## Conventions and model

A straight wire lies along $x$, with its easy axis along $z$. The unit magnetization is

$$\mathbf m=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta).$$

The angle $\varphi$ is measured from the transverse axis of lowest energy. The energy density is

$$w=A\left[(\partial_x\theta)^2+\sin^2\theta\,(\partial_x\varphi)^2\right]+K\sin^2\theta+K_D\sin^2\theta\sin^2\varphi ,$$

with $A,K,K_D>0$ and no chiral exchange. A pinning energy $V(q)$ per wall area depends on the wall position $q$ alone. With $\gamma_0=\mu_0|\gamma|$ and Gilbert damping $\alpha$, the dynamics follow

$$\dot{\mathbf m}=-\gamma_0\,\mathbf m\times\mathbf H+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad \mathbf H=-\frac{1}{\mu_0M_s}\frac{\delta E}{\delta\mathbf m},$$

where $E$ is the energy per cross-sectional area.

## Problem 1: The wall at rest and its tilt energy

Set $V=0$. Find the wall with $\theta\to0$ at $x\to-\infty$, $\theta\to\pi$ at $x\to+\infty$ and $\varphi=0$. Then find the energy cost of a small uniform tilt $\varphi$.

### Solution

For $\varphi=0$ the energy is stationary when $A\theta''=K\sin\theta\cos\theta$. Multiplying by $2\theta'$ and integrating gives $A\theta'^2=K\sin^2\theta$; the constant is zero because both sides vanish in the domains. Hence

$$\theta'=\frac{\sin\theta}{\Delta},\qquad \Delta=\sqrt{A/K},\qquad \theta=2\arctan e^{(x-q)/\Delta}.$$

This profile has $\sin\theta=1/\cosh[(x-q)/\Delta]$, so

$$\int_{-\infty}^{\infty}\sin^2\theta\,dx=2\Delta .$$

The exchange and easy-axis terms are equal at each point and together give $2\int K\sin^2\theta\,dx=4\sqrt{AK}$. With the width held at $\Delta$, a uniform tilt makes the wall energy

$$\sigma(\varphi)=4\sqrt{AK}+2\Delta K_D\sin^2\varphi .$$

If the width may relax, $K$ is replaced by $K+K_D\sin^2\varphi$ and

$$4\sqrt{A(K+K_D\sin^2\varphi)}=4\sqrt{AK}+2\Delta K_D\varphi^2+O(\varphi^4).$$

The $\varphi^2$ term is the same, so a fixed width suffices for small angles.

## Problem 2: Equations for position and angle

Let the moving wall keep the profile of Problem 1, with time-dependent $q(t)$ and uniform $\varphi(t)$. Derive the equations of motion of $q$ and $\varphi$.

### Solution

In the spherical basis, $\dot{\mathbf m}=\dot\theta\,\mathbf e_\theta+\sin\theta\,\dot\varphi\,\mathbf e_\varphi$. The two components of the equation of motion are

$$\dot\theta+\alpha\sin\theta\,\dot\varphi=\gamma_0H_\varphi,\qquad \sin\theta\,\dot\varphi-\alpha\dot\theta=-\gamma_0H_\theta,$$

with

$$H_\theta=-\frac{1}{\mu_0M_s}\frac{\delta E}{\delta\theta},\qquad H_\varphi=-\frac{1}{\mu_0M_s\sin\theta}\frac{\delta E}{\delta\varphi}.$$

The profile gives $\dot\theta=-\dot q\sin\theta/\Delta$ and $\partial\theta/\partial q=-\sin\theta/\Delta$. The chain rule therefore yields

$$\int\frac{\delta E}{\delta\theta}\sin\theta\,dx=-\Delta\,V'(q),\qquad \int\frac{\delta E}{\delta\varphi}\,dx=\frac{d\sigma}{d\varphi}=2\Delta K_D\sin2\varphi .$$

Multiply both component equations by $\sin\theta$, integrate over $x$ and use $\int\sin^2\theta\,dx=2\Delta$:

$$\dot\varphi+\frac{\alpha}{\Delta}\dot q=-\frac{\gamma_0}{2\mu_0M_s}V'(q),\qquad \dot q-\alpha\Delta\dot\varphi=\frac{\gamma_0\Delta K_D}{\mu_0M_s}\sin2\varphi .$$

Without damping, the pinning force turns the angle, and the angle sets the velocity.

## Problem 3: The Döring mass

Take $\alpha=0$ and $|\varphi|\ll1$. Show that the wall obeys Newton's law, and identify its mass per area and its kinetic energy.

### Solution

With $\sin2\varphi\to2\varphi$, the second equation becomes

$$\dot q=\frac{2\gamma_0\Delta K_D}{\mu_0M_s}\,\varphi .$$

Differentiate it and insert $\dot\varphi=-\gamma_0V'/(2\mu_0M_s)$:

$$\ddot q=-\frac{\gamma_0^2\Delta K_D}{\mu_0^2M_s^2}\,V'(q).$$

This is $m\ddot q=-V'(q)$ with

$$\boxed{m=\frac{\mu_0^2M_s^2}{\gamma_0^2\,\Delta\,K_D}}$$

The kinetic energy is the tilt energy. Substituting $\varphi=\mu_0M_s\dot q/(2\gamma_0\Delta K_D)$ gives

$$2\Delta K_D\varphi^2=\frac{\mu_0^2M_s^2}{2\gamma_0^2\Delta K_D}\,\dot q^2=\frac{m\dot q^2}{2} .$$

A larger $K_D$ lowers the mass, because a given velocity then needs a smaller tilt.

## Problem 4: Parabolic well with damping

Let $V=\tfrac12\kappa q^2$ and keep $\alpha$. For small angles, find the oscillation frequency and the decay rate.

### Solution

Define $Q=q/\Delta$ and the two rates

$$\omega_K=\frac{2\gamma_0K_D}{\mu_0M_s},\qquad \omega_p=\frac{\gamma_0\kappa\Delta}{2\mu_0M_s}.$$

The linear equations are $\dot\varphi+\alpha\dot Q=-\omega_pQ$ and $\dot Q-\alpha\dot\varphi=\omega_K\varphi$. Eliminating $\varphi$ gives

$$(1+\alpha^2)\ddot Q+\alpha(\omega_K+\omega_p)\dot Q+\omega_K\omega_pQ=0 .$$

The product of the rates is the Newtonian result,

$$\omega_K\omega_p=\frac{\gamma_0^2\kappa\Delta K_D}{\mu_0^2M_s^2}=\frac{\kappa}{m}=\omega_0^2 .$$

Solutions $e^{-\Gamma t}\cos(\omega_dt+\delta)$ have

$$\Gamma=\frac{\alpha(\omega_K+\omega_p)}{2(1+\alpha^2)},\qquad \omega_d^2=\frac{\omega_0^2}{1+\alpha^2}-\Gamma^2,$$

provided the last expression is positive. At fixed $\omega_K$ and $\omega_p$, damping enters the decay rate at first order in $\alpha$ and the frequency at second order. Low damping thus means $\alpha\ll1$ and $\Gamma\ll\omega_0$.

## Problem 5: Finite angle

Take $\alpha=0$, hold the width at $\Delta$ and release the wall from $q=q_0>0$ with $\varphi=0$. Find the largest angle and the period without the small-angle step.

### Solution

The equations of Problem 2 conserve $\tfrac12\kappa q^2+2\Delta K_D\sin^2\varphi$. At $q=0$ the angle is largest, so

$$s\equiv\sin\varphi_{\max}=\frac{q_0}{2}\sqrt{\frac{\kappa}{\Delta K_D}},\qquad s<1 .$$

Conservation and $\dot\varphi=-\omega_pQ$ give $|\dot\varphi|=\omega_0\sqrt{s^2-\sin^2\varphi}$. One period contains four equal quarters. With $\sin\varphi=s\sin u$,

$$T=\frac{4}{\omega_0}\int_0^{\varphi_{\max}}\frac{d\varphi}{\sqrt{s^2-\sin^2\varphi}}=\frac{4}{\omega_0}\int_0^{\pi/2}\frac{du}{\sqrt{1-s^2\sin^2u}} .$$

For $s\to0$ the last integral tends to $\pi/2$, which returns $T_0=2\pi/\omega_0$.

## Problem 6: A trapped wall in a model Co/Ni wire

A model Co/Ni wire has width 100 nm and magnetic thickness 3 nm. Its material and pinning parameters are all assumed:

| Assumed parameter | Value |
|---|---|
| $M_s$ | 6.5 × 10⁵ A/m |
| $A$ | 10⁻¹¹ J/m |
| $K$ | 4 × 10⁵ J/m³ |
| $K_D$ | 2 × 10⁴ J/m³ |
| $\alpha$ | 0.02 |
| $g$, with $\lvert\gamma\rvert=g\mu_B/\hbar$ | 2 |
| $\kappa$ | 5 × 10¹¹ N/m³ |

The wall is released with $\varphi=0$ at a displacement of 2 nm. Find its mass and motion, and test the two approximations.

### Solution

**Mass.** The width parameter is $\Delta=\sqrt{A/K}=$ 5 nm, and $\gamma_0=$ 2.21 × 10⁵ m/(A s). The boxed formula gives

$m=$ 1.37 × 10⁻⁷ kg/m².

Multiplication by the cross-section gives a wall mass of 4.10 × 10⁻²³ kg.

**Oscillation.** The undamped angular frequency is $\omega_0=\sqrt{\kappa/m}=$ 1.91 ns⁻¹, and the period is $T_0=$ 3.28 ns. The cross-section cancels from this frequency because it multiplies both the mass and the stiffness.

**Damping.** The amplitude falls by a factor $e$ in $1/\Gamma=$ 8.96 ns. Damping lowers the angular frequency by 0.190 %. The wall therefore oscillates as it relaxes.

**Angle.** Without damping, Problem 5 gives $\varphi_{\max}=$ 0.0708 rad, which is below one tenth of a radian. At fixed width, this finite angle lengthens the period by 0.125 % relative to $T_0$.

The plot below shows the undamped period against the release displacement $q_0$, with the width held at $\Delta$ and the other parameters as in the table. At the present release of 2 nm the finite-angle period is nearly indistinguishable from $T_0$. For larger releases it rises ever more steeply towards the limit $s=1$, which lies at $q_0=$ 28.3 nm.

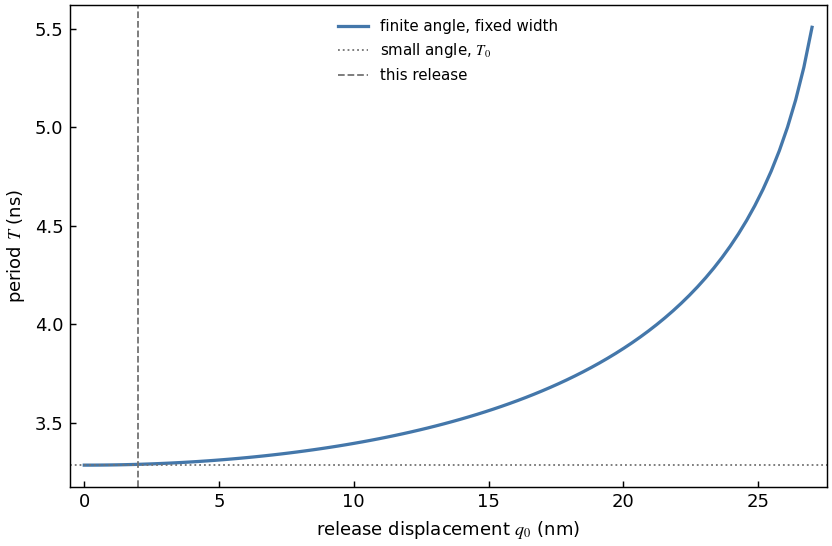

Both corrections are below one percent, so for this release the model wall oscillates at the frequency set by its Döring mass to within that margin.